# Filling depth, tunnel length and a field that cancels

Start at the lower edge of panel (a). These are electrons in one subband of a (100) silicon channel, tunnelling into oxide. Read where each line reaches zero: that is the tunnel length for an electron at rest in the plane.

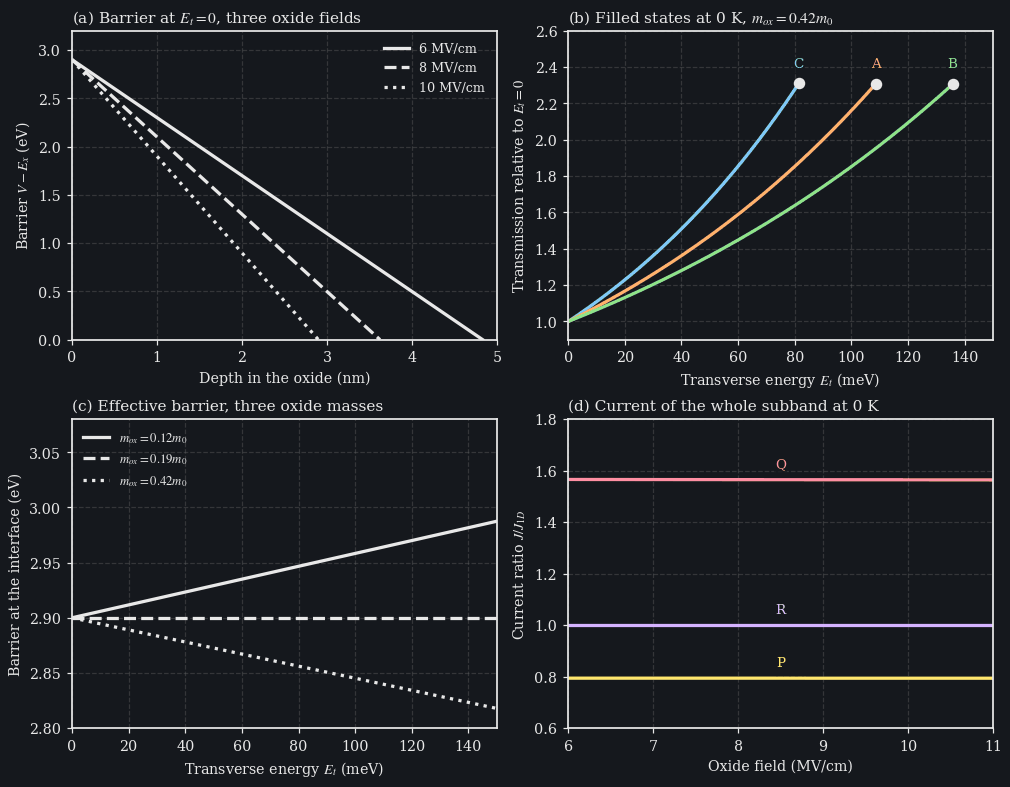

Now go to panel (b). Each curve stops where the subband is full at 0 K. The oxide field sets the electron density, so the strongest field fills deepest: B is 10 MV/cm, A is 8, C is 6. For each field, multiply the tunnel length from (a) by the end energy in (b). You get about 390 meV nm every time.

That product matters. The oxide mass exceeds the in-plane silicon mass, so an electron that keeps its transverse wave vector needs less transverse energy in the oxide. The surplus, a fixed fraction of $E_t$, lowers its barrier. The logarithm of the transmission gain grows nearly as that lowering times the tunnel length. Equal products, equal gains: look at the white dots.

Call their common height $g$. The filled states are spread evenly in energy, and the gain is nearly exponential, so the subband average is

$$G=\frac{g-1}{\ln g}.$$

Put in your reading of $g$, then find the line in panel (d) that matches. It is Q, and it is flat because $g$ doesn't depend on the field.

Now a new case. Keep 10 MV/cm and the same barrier, but let half the field lines end on fixed depletion charge. Where does the dot on the green curve go, and what is $G$?

Half the electrons means half the filling depth. The dot slides back to about 68 meV, and its height becomes $\sqrt g\approx1.52$. Then $G\approx0.52/\ln 1.52\approx1.24$. If that half share held at every field, you would draw another flat line in (d), between R and Q.

All this assumes a conserved transverse wave vector, which a real, amorphous oxide may not grant.